# When does the floor of a via run out of suppressor?

A suppressor molecule enters a through-silicon via at its mouth and diffuses downward, while the walls and the floor take molecules out of the solution. This guide derives the concentration left at each depth, and from it the via depth beyond which no fully passive steady state exists. At each **Predict** prompt, cover the lines below it and write down your own answer first.

## Premises and conventions

The via is a circular cylinder of radius $R$ and depth $L$. The coordinate $z$ runs from the mouth, $z=0$, down to the floor, $z=L$. The derivation uses these premises:

1. **Transport.** The suppressor moves by diffusion alone, with a constant diffusion coefficient $D$. The state is steady and the shape of the via is held fixed.
2. **Uptake.** A passive surface consumes suppressor at the constant molar flux $s>0$, in moles per unit area and time. Wall and floor have the same $s$.
3. **Supply.** The concentration averaged over the mouth is $C_0$.
4. **Threshold.** A surface at depth $z$ is passive if the cross-section average $C(z)$ is at least $C_c$, and active if $C(z)<C_c$. Here $0\le C_c<C_0$.

The method is to suppose that the whole surface is passive, to compute $C(z)$, and then to ask whether the result agrees with the supposition. If it does not, no fully passive steady state exists.

## Step 1: balance a thin slice

Let $J(z)$ be the downward molar flux averaged over the cross-section. Consider the slice of solution between $z$ and $z+dz$.

**Predict.** Which three molar rates must balance in this slice?

Suppressor enters through the top at the rate $\pi R^2J(z)$. It leaves through the bottom at the rate $\pi R^2J(z+dz)$, and into the ring of wall at the rate $2\pi R\,dz\,s$. In a steady state the content of the slice does not change, so

$$\pi R^2J(z)-\pi R^2J(z+dz)=2\pi R\,s\,dz .$$

Dividing by $\pi R^2\,dz$ and letting $dz\to0$ gives

$$\frac{dJ}{dz}=-\frac{2s}{R}. \tag{1}$$

The factor $2/R$ is the wall area per unit volume of solution. The minus sign says that the downward flux weakens with depth, because the wall has already taken its part.

## Step 2: find the flux at every depth

Equation (1) is of first order, so one boundary value fixes $J$.

**Predict.** At which end of the via is the flux known in advance, and what is its value?

It is known at the floor. Whatever arrives there is consumed there, so $J(L)=s$. Integrating (1) from $z$ to $L$ gives

$$J(L)-J(z)=-\frac{2s}{R}(L-z),$$

and therefore

$$J(z)=s\left[1+\frac{2(L-z)}{R}\right]. \tag{2}$$

This can be checked at the mouth. The total rate of entry is

$$\pi R^2J(0)=\pi R^2s+2\pi RL\,s ,$$

which is $s$ times the floor area plus $s$ times the wall area. Every molecule that enters is accounted for.

## Step 3: turn the flux into a concentration

Fick's law gives the local downward flux as $-D$ times the local concentration gradient along $z$. The cross-section has the same shape at every depth, so averaging over it and differentiating with respect to $z$ may be exchanged. Hence the averages obey

$$J=-D\frac{dC}{dz}.$$

With (2), the slope of the profile is

$$\frac{dC}{dz}=-\frac{s}{D}\left[1+\frac{2(L-z)}{R}\right]. \tag{3}$$

**Predict.** Is the profile steeper at the mouth or at the floor?

It is steeper at the mouth. The bracket in (3) equals $1+2L/R$ at $z=0$ and falls to $1$ at $z=L$, since the flux through the mouth has to feed all the surface below it.

Now integrate (3) from the mouth, where $C=C_0$, down to $z$. The two parts of the bracket give

$$\int_0^z dy=z,\qquad \int_0^z\frac{2(L-y)}{R}\,dy=\frac{2Lz-z^2}{R}.$$

The concentration profile of the fully passive via is therefore

$$C(z)=C_0-\frac{s}{D}\left[\frac{2Lz-z^2}{R}+z\right]. \tag{4}$$

## Step 4: locate the weakest point

**Predict.** Where does $C(z)$ have its lowest value? Use (3), not (4).

For $0\le z\le L$ the bracket in (3) is at least $1$, so the slope is negative throughout the via. The concentration falls strictly with depth and is lowest at the floor. Setting $z=L$ in (4), with $2L^2-L^2=L^2$, gives

$$C(L)=C_0-\frac{s}{D}\left[\frac{L^2}{R}+L\right]. \tag{5}$$

### The same value by adding up sinks

Equation (5) can be reached by a second route, which shows where its two terms come from. Suppose that suppressor is removed at a single depth $y$, at the rate $q$ per unit cross-section. The flux $q$ then flows between the mouth and $y$, and no flux flows below $y$. The concentration falls by $qy/D$ down to the depth $y$ and stays level from there to the floor.

**Predict.** What is $q$ for the floor, and what is it for a ring of wall of height $dy$?

For the floor, $q=s$ and $y=L$, so the drop is $sL/D$. For the ring, the rate $2\pi R\,s\,dy$ divided by $\pi R^2$ gives $q=(2s/R)\,dy$. The diffusion equation and its boundary conditions are linear, so the drops add:

$$C_0-C(L)=\frac{sL}{D}+\int_0^L\frac{2s}{R}\,\frac{y}{D}\,dy=\frac{s}{D}\left[L+\frac{L^2}{R}\right].$$

This is (5) again. The term $L$ belongs to the floor and the term $L^2/R$ to the wall. Their ratio, wall to floor, is $L/R$.

## Step 5: apply the threshold

The supposition of a passive surface is consistent if $C(z)\ge C_c$ at every depth. Because the floor has the lowest concentration, this whole set of conditions reduces to one, $C(L)\ge C_c$.

**Predict.** Rearrange this condition so that the geometry stands on one side and the chemistry on the other.

Define the supply length

$$\Lambda=\frac{D(C_0-C_c)}{s}. \tag{6}$$

It is a length, since $D$ times a concentration divided by a molar flux has that dimension. Inserting (5) into $C(L)<C_c$ and multiplying by $D/s>0$ gives the condition for breakdown:

$$\boxed{\;\frac{L^2}{R}+L>\frac{D(C_0-C_c)}{s}\;} \tag{7}$$

If (7) holds, the fully passive profile puts the floor below the threshold. That profile is the unique solution under the premises, because the two integrations left no free constant. A fully passive steady state is then impossible. If (7) does not hold, every part of the surface satisfies the condition for passivity and the passive state is consistent.

## Step 6: solve for the critical depth

Let $L^*$ be the depth at which the two sides of (7) are equal. Multiplying by $R$ gives

$$L^{*2}+RL^*-R\Lambda=0 .$$

**Predict.** This quadratic has two real roots. Which one is a depth?

The product of the roots is $-R\Lambda<0$, so one root is positive and one is negative. The positive one is

$$L^*=\frac R2\left[\sqrt{1+\frac{4\Lambda}{R}}-1\right]. \tag{8}$$

The left side of (7) increases with $L$, so (7) is equivalent to $L>L^*$.

Two limits show what (8) contains:

- For $\Lambda/R\to0$, the ratio $L^*/\Lambda$ tends to $1$. The floor term sets the critical depth.
- For $\Lambda/R\to\infty$, the ratio $L^*/\sqrt{R\Lambda}$ tends to $1$. The wall term sets the critical depth.

**Predict.** In the second limit, by what factor must $C_0-C_c$ rise to double the critical depth at fixed $R$, $D$ and $s$?

The factor is $4$, because $L^*$ then varies as $\sqrt{\Lambda}$. Between the limits, differentiate $L^{*2}/R+L^*=\Lambda$ at fixed $R$, and then at fixed $\Lambda$. The results are

$$\frac{\partial\ln L^*}{\partial\ln\Lambda}=\frac{L^*+R}{2L^*+R},\qquad
\frac{\partial\ln L^*}{\partial\ln R}=\frac{L^*}{2L^*+R}.$$

The first exponent lies between $1/2$ and $1$, the second between $0$ and $1/2$. Both are positive, so a larger supply length and a wider via each permit a greater depth. The exponents add up to $1$, as they must when a length depends on two other lengths alone.

The critical depth follows the floor limit $\Lambda$ when the supply length is short, bends over near $\Lambda=R$, and approaches the wall limit $\sqrt{R\Lambda}$ when it is long. The plot shows (8) and its two limits with both lengths in units of $R$, so no other parameter has to be fixed. The full result lies below both limits, and where they cross, at $\Lambda=R$, it gives $L^*/R$ = 0.62.

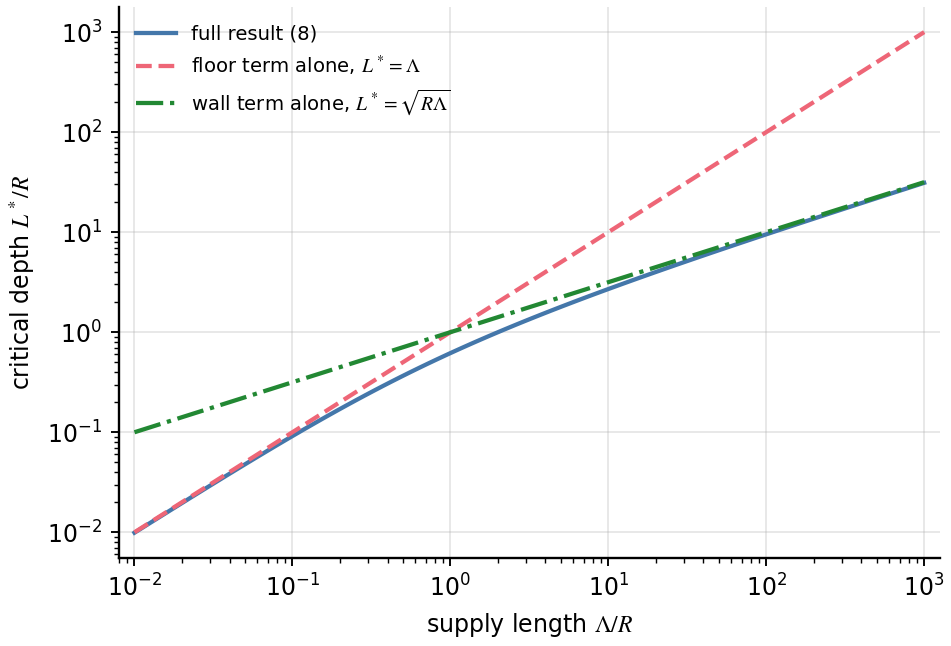

## Step 7: show that breakdown starts at the floor

Keep $R$ and $\Lambda$ fixed and compare vias of increasing depth. At $L=L^*$ the floor sits exactly at $C_c$, while every wall point above it has a higher concentration. The floor is thus the first place to reach the threshold.

**Predict.** For $L$ slightly above $L^*$, does the passive profile fail at the floor alone, or also on part of the wall?

It also fails on part of the wall. Let $z_c$ be the depth at which (4) crosses $C_c$. Then

$$\frac{2Lz_c-z_c^2}{R}+z_c=\Lambda ,$$

or $z_c^2-(2L+R)z_c+R\Lambda=0$. The root inside the via is

$$z_c=L+\frac R2-\sqrt{\left(L+\frac R2\right)^2-R\Lambda}. \tag{9}$$

The other root exceeds $L+R/2$ and lies below the floor. At $L=L^*$ the quantity under the square root in (9) is $R^2/4$, so $z_c=L^*$. The failing zone $z_c<z\le L$ thus grows out of the floor.

Equation (9) marks where the passive supposition contradicts itself. It does not give the final boundary of the active zone, because the premises contain no uptake law for an active surface.

## Step 8: bound the variation across the via

The threshold was applied to the cross-section average. How far can the concentration at a point depart from it?

**Predict.** Take first a solution whose radial variation is the same at every depth. Is its concentration lower on the axis or at the wall?

It is lower at the wall: the radial term in (10) below falls from the axis outward. With $r$ the distance from the axis, try

$$C_p(r,z)=C(z)+\frac{s}{4RD}\left(R^2-2r^2\right). \tag{10}$$

The added term contributes $-2s/(RD)$ to the Laplacian, which cancels $d^2C/dz^2=2s/(RD)$. Its outward flux at $r=R$ is $s$, it leaves the floor flux unchanged, and its average over the cross-section is zero. Equation (10) therefore solves the full diffusion problem for a mouth that has the same radial variation. The added term has magnitude at most $sR/(4D)$.

Now let the mouth concentration be uniform, equal to $C_0$. The difference between this solution and (10) obeys Laplace's equation, with zero normal flux on wall and floor. By the maximum principle, its extreme values lie at the mouth, where its magnitude is at most $sR/(4D)$. Adding the two bounds gives, at every point of the via,

$$\left|C_{\text{local}}(r,z)-C(z)\right|\le\frac{sR}{2D}. \tag{11}$$

So if $C(L)+sR/(2D)<C_c$, the fully passive solution with a uniform mouth lies below the threshold at every point of the floor.

## Numerical illustration

Take a via of diameter 10 µm and depth 100 µm, so that $R$ = 5.0 µm. The suppressor concentration at the mouth is 25 µmol/L, which is 0.025 mol/m³. The model needs three further parameters, all assumed:

- diffusion coefficient $D$ = 10⁻¹⁰ m²/s
- uptake flux $s$ = 10⁻⁹ mol/(m² s)
- threshold $C_c$ = 5.0 µmol/L

**Predict.** Compute both sides of (7) before reading on. Is a fully passive steady state possible?

The geometric side is

$$\frac{L^2}{R}+L ,$$

which equals 2100 µm. Of this, the wall contributes 2000 µm and the floor 100 µm. The supply length from (6) is $\Lambda$ = 2000 µm. The geometric side is larger, so (7) holds and a fully passive steady state is impossible.

Equation (8) gives the critical depth $L^*$ = 97.5 µm, and the via is deeper than this by 2.5 µm. The fully passive profile would leave 4 µmol/L at the floor, below the threshold. By (9) it crosses the threshold at $z_c$ = 80 µm, so the passive supposition fails over the lowest 20 µm.

The bound (11) is 0.025 µmol/L. Adding it to the floor value still leaves the sum below $C_c$, so with a uniform mouth the threshold is missed at every point of the floor.

Solving (7), taken as an equality, for $C_0$ shows what this model via would need. With the other parameters unchanged, a fully passive steady state is possible only if the mouth concentration is at least 26 µmol/L.